**Lecturer:** Take a model metal wire on Si(111), with an inert substrate and a spin-degenerate, incommensurately filled band. Its phonon at $q=2k_F$ starts at 300 K. Change one thing at a time:

- (a) cool to 200 K;
- (b) raise the Fermi velocity $v_F$ by 10 %;
- (c) move $q$ off $2k_F$ by $\delta=$ 0.03 Å⁻¹.

Does the phonon soften or harden, and by how much? The coupling $g$, bare frequency $\omega_0$, $k_F$ and band cutoff $E_c$ stay fixed.

**Student:** Cooling removes thermal excitations, so (a) hardens. Faster electrons respond better, so (b) softens.

**Lecturer:** Both signs are reversed. The distortion mixes states at $\pm\varepsilon$ about the Fermi energy, and the energy gain grows with their occupation difference, $\tanh(\varepsilon/2k_BT)$ for $\varepsilon>0$. Cooling increases it: softer. Raising $v_F$ leaves fewer states per energy: harder.

**Student:** And (c)?

**Lecturer:** The pair's mean energy leaves the Fermi energy, so the occupation difference shrinks: harder.

**Student:** Signs are cheap. Where does the size come from?

**Lecturer:** Use linear bands, static electronic response and the coupling $\frac{g}{\sqrt N}\sum_{kq} c^\dagger_{k+q}c_k(b_q+b^\dagger_{-q})$ for each spin, with $N$ sites. A frozen distortion gives a matrix element of magnitude $\Delta$ and costs $\hbar\omega_0\Delta^2/(2|g|^2)$ per site. Each pair moves to $\pm\sqrt{\varepsilon^2+\Delta^2}$. To order $\Delta^2$, the electronic free energy per site changes by

$$-N_s\Delta^2\int_0^{E_c}\frac{\tanh(\varepsilon/2k_BT)}{\varepsilon}\,d\varepsilon=-N_s\Delta^2\ln\frac{2e^{\gamma}E_c}{\pi k_BT},$$

for $E_c\gg k_BT$, with $\gamma$ Euler's constant. Here $N_s=a/(\pi\hbar v_F)$ is the density of states per site and spin over both Fermi points, and $a$ is the site spacing. The total stiffness is proportional to $\omega^2$, so

$$\omega^2(2k_F,T)=\omega_0^2\left[1-\lambda\ln\frac{2e^{\gamma}E_c}{\pi k_BT}\right]=\lambda\omega_0^2\ln\frac{T}{T_{MF}},$$

$$\lambda=\frac{2|g|^2N_s}{\hbar\omega_0},\qquad k_BT_{MF}=\frac{2e^\gamma}{\pi}E_c\,e^{-1/\lambda}.$$

**Student:** That covers (a) and (b), but not (c).

**Lecturer:** Off $2k_F$, the pair energies are $\hbar v_F\delta/2\pm y$. With $|y|<E_c$ and $E_c\gg\hbar v_F|\delta|$, the same integration adds

$$\lambda\omega_0^2\left[\mathrm{Re}\,\psi\!\left(\tfrac12+\frac{i\hbar v_F\delta}{4\pi k_BT}\right)-\psi\!\left(\tfrac12\right)\right]$$

to $\omega^2$, where $\psi$ is the digamma function.

Assume $\hbar\omega_0=$ 10 meV, $\lambda=$ 0.25, $E_c=$ 0.5 eV and initially $v_F=$ 5 × 10⁵ m/s. Then $T_{MF}=$ 120 K, and the starting phonon energy is 4.78 meV.

| Change | New $\hbar\omega$ (meV) | Shift (meV) |
|---|---:|---:|
| (a) cooler | 3.56 | −1.22 |
| (b) faster | 5.46 | 0.686 |
| (c) off $2k_F$ | 6.10 | 1.33 |

In (b), $\lambda\propto1/v_F$ falls to 0.227.

What does each change do to the phonons around $2k_F$? The plot shows $\hbar\omega$ against $\delta$ at 300 K, after cooling to 200 K, and at 300 K with $v_F$ raised by 10 %; $g$, $\omega_0$, $k_F$ and $E_c$ are fixed. Cooling deepens and narrows the dip, so that farther out the cooled phonon is even slightly harder, while faster electrons raise the whole curve and (c) is a climb up the side of the first one.

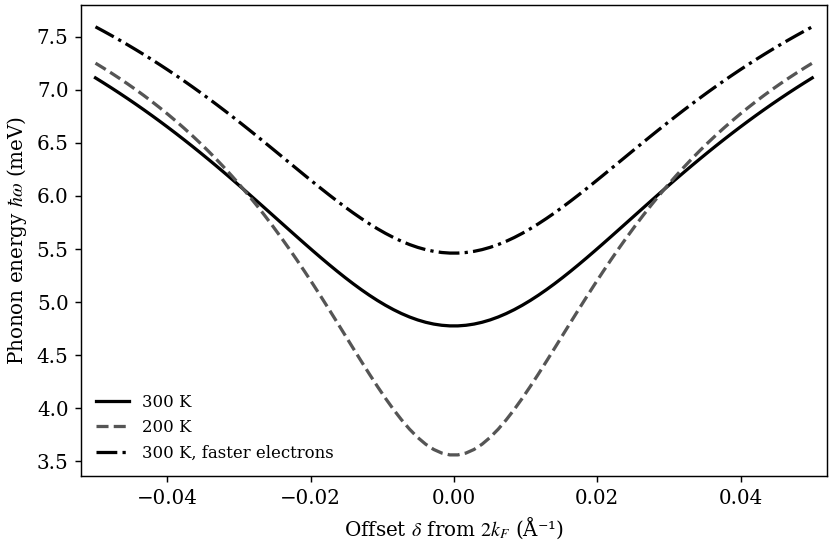

**Student:** At $T=0$ your logarithm diverges. Does the dip swallow every nearby $q$?

**Lecturer:** No. For $\delta\ne0$, the logarithm in the undistorted wire tends to $\ln[2E_c/(\hbar v_F|\delta|)]$. At finite $T$, $\delta$ enters through $\hbar v_F\delta/k_BT$, so a given rise of $\omega^2/(\lambda\omega_0^2)$ above its value at $2k_F$ occurs at $|\delta|\propto k_BT/(\hbar v_F)$. Below $T_{MF}$, $\omega^2(2k_F)$ is negative: the undistorted wire is unstable.